# Enthalpy formulation of freezing: the Stefan condition as a jump relation, and the plateaus of the explicit scheme

## 1. Premises and the enthalpy curve

I consider heat conduction without flow in a model Sn–Pb solder layer on a chip pad. The density $\rho$ is the same in all phases, and local composition changes enter through a fixed relation between temperature and enthalpy.

The latent heat per volume is $\Lambda=\rho L$. As premises of the model, a share $f$ of it, with $0<f<1$, is released at one temperature $T_E$, where freezing ends. The rest is released evenly in temperature between $T_E$ and $T_E+\delta$. So $\delta$ is the freezing range, and I write

$$\Lambda_E=f\Lambda,\qquad \theta=T-T_E .$$

All phases have the same heat capacity per volume $C$. The conductivity is $k_s$ for $\theta<0$, $k_m$ inside the range and $k_l$ above it. I count the enthalpy per volume $H$ from the fully solid state at $T_E$:

- solid, $\theta<0$: $H=C\theta$;
- end of freezing, $\theta=0$: $0\le H\le\Lambda_E$;
- mush, $0<\theta<\delta$: $H=\Lambda_E+C_m\theta$, with $C_m=C+(1-f)\Lambda/\delta$;
- liquid, $\theta\ge\delta$: $H=\Lambda+C\theta$.

At $\theta=\delta$ the mush line gives $\Lambda_E+C\delta+(1-f)\Lambda=\Lambda+C\delta$, which is the liquid value. Hence $H$ is continuous at the upper end of the range and jumps by $\Lambda_E$ at $T_E$.

The Kirchhoff transform is

$$u=\int_{T_E}^{T}k(T')\,dT' ,$$

so the heat flux is $\mathbf q=-k\nabla T=-\nabla u$. Energy conservation reads

$$\frac{\partial H}{\partial t}=\nabla\cdot\nabla u(H). \tag{1}$$

As a function of $H$, $u$ is continuous and nondecreasing. Its slopes are $\alpha_s=k_s/C$ in the solid, $0$ for $0<H<\Lambda_E$, $\alpha_m=k_m/C_m$ in the mush and $\alpha_l=k_l/C$ in the liquid. I call the largest slope $\alpha_{\max}$.

## 2. The jump relation from the weak form

Since $H$ jumps at $T_E$, I read (1) in its weak form. For every smooth $\psi(\mathbf x,t)$ that vanishes near the boundary of the space-time region considered,

$$\iint\left(H\,\psi_t-\nabla u\cdot\nabla\psi\right)d^3x\,dt=0. \tag{2}$$

Let a smooth moving surface separate the solid side $S$ from the side $M$ that still holds liquid. Its unit normal $\mathbf n$ points from $S$ to $M$, and $v_n$ is its speed along $\mathbf n$, so $v_n>0$ means freezing. I assume that $u$ is continuous across the surface and that $H$ and $u$ are smooth on each side up to it.

A $\psi$ supported on one side gives (1) there. On each side, therefore,

$$H\psi_t-\nabla u\cdot\nabla\psi=\partial_t(H\psi)-\nabla\cdot(\psi\nabla u),$$

because the extra terms on the right, $\psi(H_t-\nabla\cdot\nabla u)$, vanish. This is a space-time divergence. If the surface is $\Phi(\mathbf x,t)=0$ with $\Phi<0$ in $S$, then $v_n=-\Phi_t/|\nabla\Phi|$. The oriented surface element out of $S$, with the time component first, is $(-v_n,\mathbf n)\,dS\,dt$. The element out of $M$ has the opposite sign. The divergence theorem on both sides turns (2) into

$$\iint\left[v_n(H_M-H_S)+\mathbf n\cdot\nabla u_M-\mathbf n\cdot\nabla u_S\right]\psi\,dS\,dt=0 .$$

Since $\psi$ is arbitrary on the surface, the bracket vanishes:

$$v_n(H_M-H_S)=\mathbf n\cdot\nabla u_S-\mathbf n\cdot\nabla u_M=\mathbf n\cdot(\mathbf q_M-\mathbf q_S). \tag{3}$$

I apply (3) to the two surfaces of the alloy.

**End of freezing.** At $T_E$, with mush ahead, $H_M-H_S=\Lambda_E$, so

$$f\rho L\,v_n=k_s\,\mathbf n\cdot\nabla T_S-k_m\,\mathbf n\cdot\nabla T_M. \tag{4}$$

**Start of freezing.** At $T_E+\delta$ the enthalpy is continuous, so (3) makes the normal flux continuous.

The full $\rho L$ would stand in (4) if all latent heat were released at one temperature, $f=1$. With a freezing range, the Stefan condition carries the isothermal share alone, and the rest sits in $C_m$.

## 3. The explicit scheme and its monotonicity

In one dimension I use nodes $x_i=i\,\Delta x$ and the time step $\Delta t$, and set $r=\Delta t/\Delta x^2$. The scheme is

$$H_i^{n+1}=G(H_{i-1}^n,H_i^n,H_{i+1}^n),\qquad G(a,b,c)=b+r\,[u(a)-2u(b)+u(c)]. \tag{5}$$

Monotone means that $G$ is nondecreasing in each argument. For $a$ and $c$ this follows from $u$ being nondecreasing. For $b'>b$,

$$G(a,b',c)-G(a,b,c)=(b'-b)-2r\,[u(b')-u(b)]\ge(1-2r\alpha_{\max})(b'-b).$$

Equality holds when $b$ and $b'$ lie on the steepest branch. Hence the scheme is monotone if and only if

$$\frac{\alpha_{\max}\Delta t}{\Delta x^2}\le\frac12 . \tag{6}$$

Under (6), enthalpies that are ordered node by node at one time level stay ordered at the next, if their boundary values are ordered too.

## 4. One partly frozen node at a time

The layer fills $x>0$ and is cooled at node $0$. At the start every node $i\ge1$ has $H_i\ge\Lambda_E$, so it may lie anywhere in the freezing range or above it. Let $n_j$ be the first time level at which $H_j<0$.

**Claim.** Up to level $n_j$, all nodes $i>j$ have $H_i\ge\Lambda_E$.

**Proof.** The claim holds at the start. Suppose it holds at a level $n<n_j$, where $H_j^n\ge0$. Since $u(0)=u(\Lambda_E)=0$, monotonicity gives

$$H_{j+1}^{n+1}\ge G(0,\Lambda_E,\Lambda_E)=\Lambda_E,$$

and for $i>j+1$ it gives $H_i^{n+1}\ge G(\Lambda_E,\Lambda_E,\Lambda_E)=\Lambda_E$. So the claim holds at $n+1$. ∎

Node $j+1$ therefore starts to release its isothermal latent heat after node $j$ has finished. The continuum front moves smoothly, while the scheme freezes one whole cell after another.

From here on I let $\Delta t\to0$ at fixed $\Delta x$, which satisfies (6). Let $Q_\pm$ be the heat fluxes toward the cold side through the two faces of cell $j$:

$$Q_-=\frac{u_j-u_{j-1}}{\Delta x},\qquad Q_+=\frac{u_{j+1}-u_j}{\Delta x},\qquad \Delta x\,\frac{dH_j}{dt}=Q_+-Q_- .$$

Let $\vartheta_j$ be the time in which $H_j$ passes from $\Lambda_E$ to $0$, counted from its last departure from $\Lambda_E$. Integration over this time, with bars for time means, gives

$$\vartheta_j=\frac{\Lambda_E\Delta x}{\bar Q_--\bar Q_+}=\frac{\Delta x}{\bar v},\qquad \Lambda_E\bar v=\bar Q_--\bar Q_+ . \tag{7}$$

The speed $\bar v$ is the one that the jump relation (4) assigns to the mean face fluxes. During $\vartheta_j$ the node sits at $T_E$: this is the plateau.

Let $\tau_j$ be the interval between the moments at which nodes $j-1$ and $j$ finish. By the claim, $\vartheta_j\le\tau_j$. The difference is the time node $j$ still needs, after node $j-1$ has finished, to reach $T_E$ and begin its final release. Inside the freezing range there is no such plateau, because $u$ is strictly increasing there: a node's temperature changes whenever $Q_+\ne Q_-$.

## 5. Closed form for a layer that has cooled through its range

I now take a layer that has cooled uniformly through the freezing range, so $H_i=\Lambda_E$ for all $i\ge1$ at $t=0$. Node $0$ is then held at $T_E-\Delta T$, that is, at $u_0=-U$ with $U=k_s\Delta T$.

The first update lowers no enthalpy below the wall value and raises none. By monotonicity the same order holds between all successive levels, so every $H_i$ is nonincreasing in time and a frozen node stays frozen. Nodes ahead of the partly frozen node $j$ have $u=0$ and exchange no heat. Hence $Q_+=0$, node $j$ begins its release as soon as node $j-1$ finishes, and $\vartheta_j=\tau_j$.

While node $j$ is partly frozen, $u_j=0$, and the solid nodes $1\le i\le j-1$ obey

$$\frac{du_i}{dt}=\frac{\alpha_s}{\Delta x^2}(u_{i-1}-2u_i+u_{i+1}).$$

The stationary solution is linear:

$$u_i=-U\left(1-\frac ij\right). \tag{8}$$

Deviations from it vanish at nodes $0$ and $j$, so they are sums of the vectors $\sin(m\pi i/j)$ with $m=1,\dots,j-1$. The second difference multiplies such a vector by $-4\sin^2(m\pi/2j)$. The slowest decay rate is thus

$$\lambda_1=\frac{4\alpha_s}{\Delta x^2}\sin^2\frac{\pi}{2j}. \tag{9}$$

**Leading order.** I define the Stefan number $\mathrm{St}=C\Delta T/\Lambda_E=U/(\alpha_s\Lambda_E)$ and let $\mathrm{St}\to0$ at fixed $j$. With (8), $Q_-=U/(j\Delta x)$, and (7) gives

$$\tau_j=\frac{\Lambda_E\Delta x^2}{U}\,j . \tag{10}$$

Then $\lambda_1\tau_j=4j\sin^2(\pi/2j)/\mathrm{St}$ grows without bound, so (8) holds for all but a vanishing fraction of the plateau, as used.

In the continuum and the same limit, the solid profile is linear between the wall and the front at $s$. Relation (4) becomes $\Lambda_E\,ds/dt=U/s$, so

$$s^2=\frac{2Ut}{\Lambda_E}. \tag{11}$$

At $s=j\Delta x$ the speed is $v=U/(\Lambda_Ej\Delta x)$, and (10) equals $\Delta x/v$. Since $v$ falls as $s$ grows, the plateaus lengthen in proportion to $j$; the spacing $\Delta x/v$ is local and not a fixed period.

**First correction.** For $j\ge2$, suppose the solid had relaxed when node $j-1$ finished. The plateau of node $j$ then starts from $u_i=-U[1-i/(j-1)]$, which deviates from (8) by

$$w_i=\frac{U\,i}{j(j-1)} .$$

Let $y_i$ be the time integral of this deviation over its whole decay. Integrating the equation for the solid nodes gives $-(\alpha_s/\Delta x^2)(y_{i-1}-2y_i+y_{i+1})=w_i$ with $y_0=y_j=0$. The second difference of $i^3$ is $6i$, so

$$y_i=\frac{\Delta x^2}{\alpha_s}\,\frac{U}{j(j-1)}\,\frac{j^2i-i^3}{6},\qquad y_{j-1}=\frac{U\Delta x^2}{\alpha_s}\,\frac{2j-1}{6j}.$$

The heat taken from node $j$ satisfies $U\tau_j/j-y_{j-1}=\Lambda_E\Delta x^2$, up to terms that carry the factor $e^{-\lambda_1\tau_j}$. Therefore

$$\tau_j=\frac{\Lambda_E\Delta x^2}{U}\,j\left[1+\frac{2j-1}{6j}\,\mathrm{St}\right]. \tag{12}$$

## 6. The steps in the temperature histories

I return to leading order. Equation (8) keeps a solid node at constant temperature during plateau $j$. When node $j$ finishes, $j$ is replaced by $j+1$, and node $i$ drops by

$$\Delta T\left(\frac ij-\frac i{j+1}\right)=\Delta T\,\frac{i}{j(j+1)}=\Delta T\,\frac{x\,\Delta x}{s_j(s_j+\Delta x)}, \tag{13}$$

where $x=i\Delta x$ and $s_j=j\Delta x$. At fixed $x$ and $s_j$ the step is of first order in $\Delta x$.

To compare with the continuum at equal times, I sum (10). Node $j$ finishes at

$$t_j=\frac{\Lambda_E\Delta x^2}{2U}\,j(j+1),$$

when (11) puts the continuum front at $s=\Delta x\sqrt{j(j+1)}$. The scheme's temperature minus the continuum temperature at node $i<j$ is $\Delta T\,i\,(1/j-\Delta x/s)$. During plateau $j$ it runs from

$$\Delta T\,i\left[\frac1j-\frac1{\sqrt{j(j-1)}}\right]<0\quad\text{to}\quad \Delta T\,i\left[\frac1j-\frac1{\sqrt{j(j+1)}}\right]>0 . \tag{14}$$

This sawtooth is the plateau error.

The enthalpy yields a smoother front position. Let $\varphi=1-H_j/\Lambda_E$ be the finished fraction of node $j$. Counting the solid half cell at the wall, the frozen length is $\hat s=(j-\tfrac12+\varphi)\Delta x$. At that moment $t=t_{j-1}+\varphi\tau_j$, so (11) gives $s^2=[j(j-1)+2\varphi j]\Delta x^2$, and

$$\hat s^2-s^2=\left(\varphi-\tfrac12\right)^2\Delta x^2. \tag{15}$$

Hence $0\le\hat s-s\le\Delta x^2/[4(\hat s+s)]$. At fixed front depth this is of second order in $\Delta x$, while the temperature steps are of first order.

## 7. Numerical illustration: a model Sn–Pb solder layer

I assume for the model alloy $\Lambda=$ 400 J/cm³, $f=$ 0.5, $\delta=$ 30 K and $C=$ 1.6 J/(cm³ K). The assumed conductivities $k_s$, $k_m$ and $k_l$ are 50, 40 and 25 W/(m K). The layer has cooled uniformly to the end of its range, and the pad is then held $\Delta T=$ 5 K below $T_E$. The grid has $\Delta x=$ 10 µm. I follow the plateau of node $j=$ 10, at a depth of 100 µm, and the temperature of node $i=$ 5, at 50.0 µm.

**Time step.** The slopes $\alpha_s$, $\alpha_m$ and $\alpha_l$ are 31.2, 4.84 and 15.6 mm²/s. The solid sets $\alpha_{\max}$, and (6) requires $\Delta t\le$ 0.00160 ms.

**Plateau.** The isothermal latent heat is $\Lambda_E=$ 200 J/cm³, so $\mathrm{St}=$ 0.0400. Equation (10) gives $\tau_j=$ 0.800 ms at a front speed of 12.5 mm/s, and (12) raises the interval to 0.810 ms. The relaxation factor $e^{-\lambda_1\tau_j}$, with $\tau_j$ from (10), is 2.4 × 10⁻¹¹. Putting the full $\rho L$ into the Stefan condition would multiply the leading-order interval by 2.00.

**Steps.** At leading order, the followed node drops by 0.227 K when node $j$ finishes. It is too cold by 0.135 K at the beginning of the plateau and too warm by 0.116 K at its end. Halving $\Delta x$ at the same two depths reduces the drop to 0.119 K. The front position read from the enthalpy is off by 0.119 µm at the end of the plateau.

The drop (13) of a solid node, repeated each time a further node finishes, gives the leading-order temperature history plotted here for node $i=$ 5, at 50.0 µm, with $\Delta x=$ 10 µm, $\Delta T=$ 5 K and the other model values as above. The second curve is the continuum temperature at the same depth, with the front from (11). Below $T_E$ the staircase crosses the continuum curve once in every plateau, and as the front moves on the steps shrink while the plateaus lengthen.

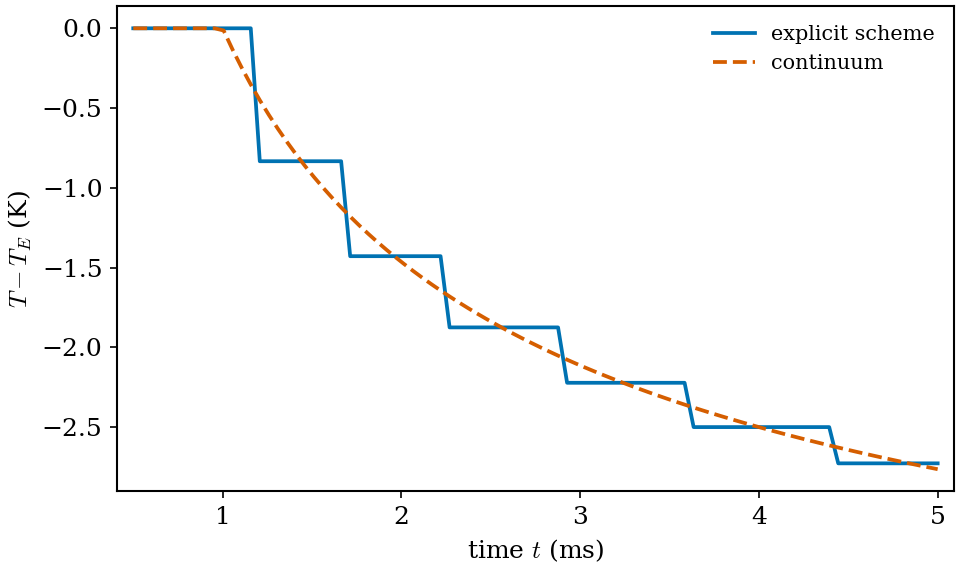

